\section{Random fields in the XXZ chain: the Giamarchi--Schulz flow}

\subsection{Model and conventions}

Consider the spin-$1/2$ chain with lattice spacing $a$,
\begin{equation}
H=J\sum_n\left[S^x_nS^x_{n+1}+S^y_nS^y_{n+1}+\Delta S^z_nS^z_{n+1}\right]+\sum_n h_nS^z_n ,
\label{eq:H}
\end{equation}
with $J>0$, $|\Delta|<1$ and zero mean magnetisation. The fields $h_n$ are independent Gaussian variables with mean zero and variance $W^2$. Units with $\hbar=1$ are used, and the temperature is zero.

The clean chain is described at low energy by a Luttinger liquid with imaginary-time action
\begin{equation}
S_0=\frac{1}{2\pi K}\int dx\,d\tau\left[\frac1u(\partial_\tau\phi)^2+u(\partial_x\phi)^2\right].
\label{eq:S0}
\end{equation}
The Bethe ansatz fixes its parameters:
\begin{equation}
K=\frac{\pi}{2(\pi-\arccos\Delta)},\qquad
u=\frac{\pi\sqrt{1-\Delta^2}}{2\arccos\Delta}\,Ja .
\label{eq:bethe}
\end{equation}
In this convention $K=1$ at $\Delta=0$, and $K>1/2$ for all $|\Delta|<1$. The spin density is
\begin{equation}
S^z_n\simeq-\frac{a}{\pi}\partial_x\phi+(-1)^nA\cos2\phi ,
\label{eq:sz}
\end{equation}
where $A$ is a dimensionless amplitude.

With $y=u\tau$ and $r^2=x^2+y^2$, the propagator $G_0$ of \eqref{eq:S0} obeys $-(\pi K)^{-1}\nabla^2G_0=\delta^2(\mathbf r)$. Hence $G_0=-(K/2)\ln r+\text{const}$. Let $\alpha$ be the short-distance cutoff, with exponentials normalised so that
\begin{equation}
\langle[\phi(\mathbf r)-\phi(0)]^2\rangle=K\ln\frac r\alpha,\qquad
\langle e^{2i\phi(\mathbf r)}e^{-2i\phi(0)}\rangle=\left(\frac{\alpha}{r}\right)^{2K}.
\label{eq:corr}
\end{equation}
The second relation follows from the first by the Gaussian identity $\langle e^{iB}\rangle=e^{-\langle B^2\rangle/2}$.

\subsection{Averaging over the fields}

The smooth part $\eta(x)$ of the field adds $-\eta\,\partial_x\phi/\pi$ to the Hamiltonian density. Completing the square removes it through the shift $\phi\to\phi+\chi(x)$ with $\partial_x\chi=K\eta/u$. The staggered part then gives
\begin{equation}
H_{\rm b}=\int dx\,\zeta(x)\cos[2\phi+2\chi(x)],\qquad
\overline{\zeta(x)\zeta(x')}=g\,\delta(x-x'),\quad g=\frac{A^2W^2}{a}.
\label{eq:Hb}
\end{equation}
The fields $\eta$ and $\zeta$ are built from separate Fourier bands of $h_n$, near wavevectors $0$ and $\pi/a$. For independent Gaussian sites these bands are uncorrelated, so $\zeta$ can be averaged at fixed $\chi$.

Introduce replicas $\phi_b$, $b=1,\dots,n$, with $n\to0$ at the end. The Gaussian average $\overline{e^{-\zeta X}}=e^{gX^2/2}$, applied at each $x$, and the product formula for cosines yield
\begin{equation}
S_{\rm dis}=-\frac{g}{4u^2}\sum_{b,c}\int dx\,dy\,dy'
\left\{\cos[2\phi_b(x,y)-2\phi_c(x,y')]+\cos[2\phi_b(x,y)+2\phi_c(x,y')+4\chi(x)]\right\}.
\label{eq:Sdis}
\end{equation}
The phase $\chi$ cancels in the first term because both fields sit at the same $x$.

\subsection{Raising the cutoff}

Let $\alpha\to\alpha e^{dl}$ and work to first order in $g$.

\paragraph{Rescaling of the disorder.} By \eqref{eq:corr}, an exponential $e^{2i\phi}$ normalised at $\alpha$ equals $e^{-K\,dl}$ times the one normalised at $\alpha e^{dl}$. Each term of \eqref{eq:Sdis} contains two such factors, so
\begin{equation}
\frac{dg}{dl}=-2Kg .
\label{eq:g}
\end{equation}

\paragraph{Renormalisation of the liquid.} Pairs in the same replica with $\alpha<|y-y'|<\alpha e^{dl}$ are no longer resolved and must be replaced by local operators. With $s=y'-y$, normal ordering and a gradient expansion give
\begin{equation}
\cos[2\phi(y)-2\phi(y')]=\left(\frac{\alpha}{|s|}\right)^{2K}\left[1-2s^2(\partial_y\phi)^2+\dots\right],
\label{eq:ope}
\end{equation}
where terms with more gradients are irrelevant by power counting. The two signs of $s$ give a shell of total width $2\alpha\,dl$, on which the prefactor equals one. The action of each replica therefore changes by
\begin{equation}
\delta S=\frac{g}{4u^2}\,(2\alpha\,dl)\,(2\alpha^2)\int dx\,dy\,(\partial_y\phi)^2
=\frac{g\alpha^3}{u^2}\,dl\int dx\,dy\,(\partial_y\phi)^2 .
\label{eq:dS}
\end{equation}
The second cosine in \eqref{eq:Sdis} fuses into $\cos(4\phi+4\chi)$, whose scaling dimension is four times $K$ and exceeds $2$ because $K>1/2$. This operator is irrelevant, and since its coefficient is of order $g$, it acts back on $K$ and $g$ at order $g^2$ or higher.

Since $dy\,(\partial_y\phi)^2=u^{-1}d\tau\,(\partial_\tau\phi)^2$, comparison with \eqref{eq:S0} gives
\begin{equation}
\frac{d}{dl}\left(\frac{1}{uK}\right)=\frac{2\pi g\alpha^3}{u^3},\qquad
\frac{d}{dl}\left(\frac uK\right)=0 .
\label{eq:stiff}
\end{equation}
Define the dimensionless disorder strength
\begin{equation}
D=\frac{2\pi g\alpha^3}{u^2}.
\label{eq:D}
\end{equation}
The product of the two coefficients in \eqref{eq:stiff} is $1/K^2$, so $-2K^{-3}\,dK/dl=D/K$. Their ratio gives $u^2$, so $2u^{-1}du/dl=-KD$. Thus
\begin{equation}
\frac{dK}{dl}=-\frac{K^2D}{2},\qquad \frac{du}{dl}=-\frac{uKD}{2}.
\label{eq:K}
\end{equation}
In \eqref{eq:D}, $\alpha^3$ contributes $3$ to $d\ln D/dl$ and $g$ contributes $-2K$. The change of $u$ contributes a term of order $D$, hence of order $D^2$ in $dD/dl$. To first order,
\begin{equation}
\frac{dD}{dl}=(3-2K)D .
\label{eq:flowD}
\end{equation}
Equations \eqref{eq:K} and \eqref{eq:flowD} are the Giamarchi--Schulz flow. What follows are properties of this first-order flow.

\subsection{Phase boundary}

Dividing \eqref{eq:flowD} by \eqref{eq:K} gives $dD/dK=-2(3-2K)/K^2$, which integrates to
\begin{equation}
D(K)=D_0+F(K)-F(K_0),\qquad F(K)=\frac6K+4\ln K ,
\label{eq:inv}
\end{equation}
where $K_0,D_0$ are the initial values. The function $F$ has its minimum at $K=3/2$, and $K$ decreases along the flow. For $K_0>3/2$ the separatrix is
\begin{equation}
D_c(K_0)=F(K_0)-F(3/2)=\frac{6}{K_0}-4+4\ln\frac{2K_0}{3}.
\label{eq:sep}
\end{equation}
If $D_0<D_c(K_0)$, then $D\to0$ at some $K^*>3/2$, and the chain remains a Luttinger liquid. If $D_0>D_c(K_0)$, or if $K_0<3/2$, $D$ ultimately grows. For the hard-core bosons defined by $S^+_n=b^\dagger_n$, these two behaviours are identified with the superfluid and the Bose glass. For $D_0\to0$ the boundary is $K_0=3/2$, which by \eqref{eq:bethe} means $\Delta=-1/2$.

Near the end point put $\kappa=K-3/2$. Then $D_c\simeq8\kappa^2/9$, and a trajectory starting at $D_0=D_c(K_0)+\delta$ with $\delta>0$ obeys $d\kappa/dl=-(\kappa^2+9\delta/8)$ to leading order. As $\delta\to0$ at fixed $K_0>3/2$, the passage through $\kappa=0$ takes
\begin{equation}
l\simeq\int_{-\infty}^{\infty}\frac{d\kappa}{\kappa^2+9\delta/8}=\frac{2\sqrt2\,\pi}{3\sqrt\delta}.
\label{eq:bkt}
\end{equation}
The corresponding length $ae^l$ has the essential singularity of a Berezinskii--Kosterlitz--Thouless transition.

\subsection{Localisation length}

Start at $\alpha=a$ and define $L_{\rm loc}=ae^{l^*}$ by $D(l^*)=1$, with the flow continued to that point. Let $K_0<3/2$, $D_0<1$ and $\epsilon=3-2K_0>0$. Since $K\le K_0$, \eqref{eq:flowD} gives $dD/dl\ge\epsilon D$, so that
\begin{equation}
l^*\le\frac{1}{\epsilon}\ln\frac1{D_0},\qquad
\int_0^lD\,dl'\le\frac{D(l)-D_0}{\epsilon}\le\frac{D(l)}{\epsilon}.
\label{eq:up}
\end{equation}
With \eqref{eq:K} it follows that $K_0-K(l)\le K_0^2D(l)/(2\epsilon)$. Integrating $d\ln D/dl=\epsilon+2(K_0-K)$ up to $l^*$ then yields
\begin{equation}
\ln\frac1{D_0}\le\epsilon l^*+\frac{K_0^2}{\epsilon}\int_0^{l^*}D\,dl\le\epsilon l^*+\frac{K_0^2}{\epsilon^2}.
\label{eq:low}
\end{equation}
Together these bounds give
\begin{equation}
L_{\rm loc}=C\,a\,D_0^{-1/(3-2K_0)},\qquad e^{-K_0^2/\epsilon^3}\le C\le1 .
\label{eq:L}
\end{equation}
The bounds on $C$ do not depend on $D_0$, which proves the power law for $D_0\to0$ at fixed $K_0<3/2$. The length itself follows from \eqref{eq:K} and \eqref{eq:inv}:
\begin{equation}
\ln\frac{L_{\rm loc}}{a}=\int_{K_1}^{K_0}\frac{2\,dK}{K^2D(K)},\qquad D(K_1)=1,\quad K_1<K_0 .
\label{eq:full}
\end{equation}

\subsection{Illustration: one field strength, four anisotropies}

Take $W/J=0.1$ and an assumed amplitude $A=0.3$, the same for every $\Delta$ in this model. With $\alpha=a$, \eqref{eq:Hb} and \eqref{eq:D} give $D_0=2\pi(AWa/u)^2$. The table lists $K_0$ and $D_0$, the power law with $C=1$, and the length from \eqref{eq:full}.

\begin{center}
\begin{tabular}{ccccc}
$\Delta$ & $K_0$ & $D_0$ & $D_0^{-1/(3-2K_0)}$ & $L_{\rm loc}/a$\\
\hline
$0.5$ & $0.750$ & $0.00335$ & $44.7$ & $39.3$\\
$0$ & $1.00$ & $0.00565$ & $177$ & $103$\\
$-0.25$ & $1.19$ & $0.00813$ & $2450$ & $389$\\
$-0.75$ & $2.17$ & $0.0306$ & --- & $\infty$
\end{tabular}
\end{center}

At $\Delta=-0.75$ the separatrix lies at $D_c=0.244$, above $D_0$. Disorder therefore scales to zero, and the Luttinger parameter settles at $K^*=2.12$. In the other three rows $K_0<3/2$, so the chain localises, and $L_{\rm loc}$ increases as $\Delta$ is lowered towards $-1/2$.

How well does the power law with $C=1$ reproduce the localisation length as $\Delta$ is lowered towards $-1/2$? The plot compares it with the length from \eqref{eq:full} as a function of $\Delta$, at fixed $W/J=0.1$ and $A=0.3$. The two curves lie close together at $\Delta=0.5$, but they separate as $\Delta$ decreases, and the power law increasingly overestimates the length.

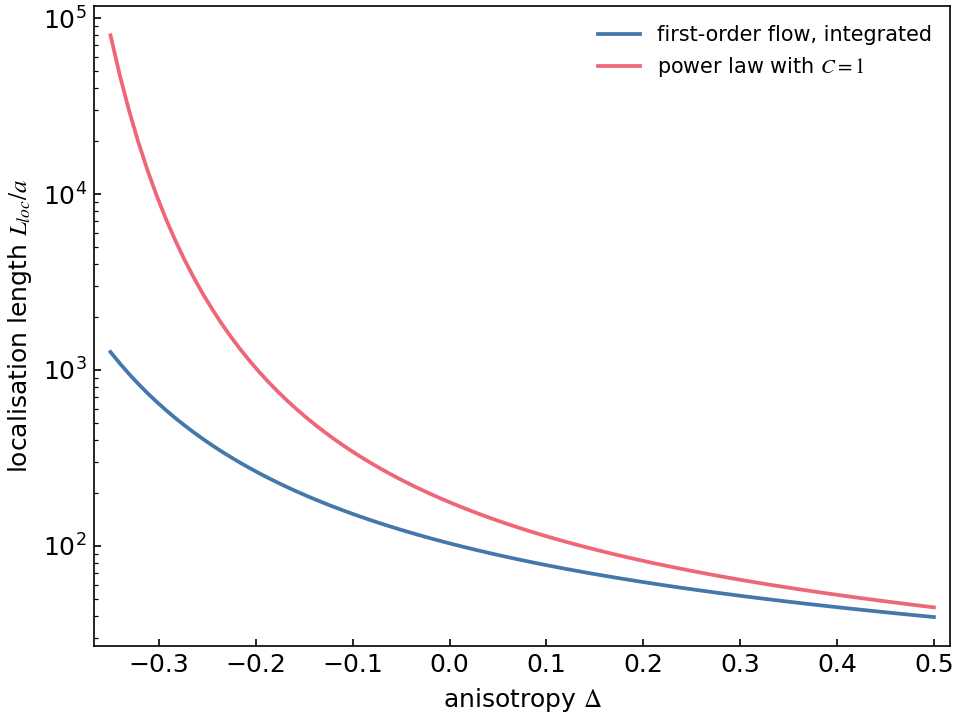

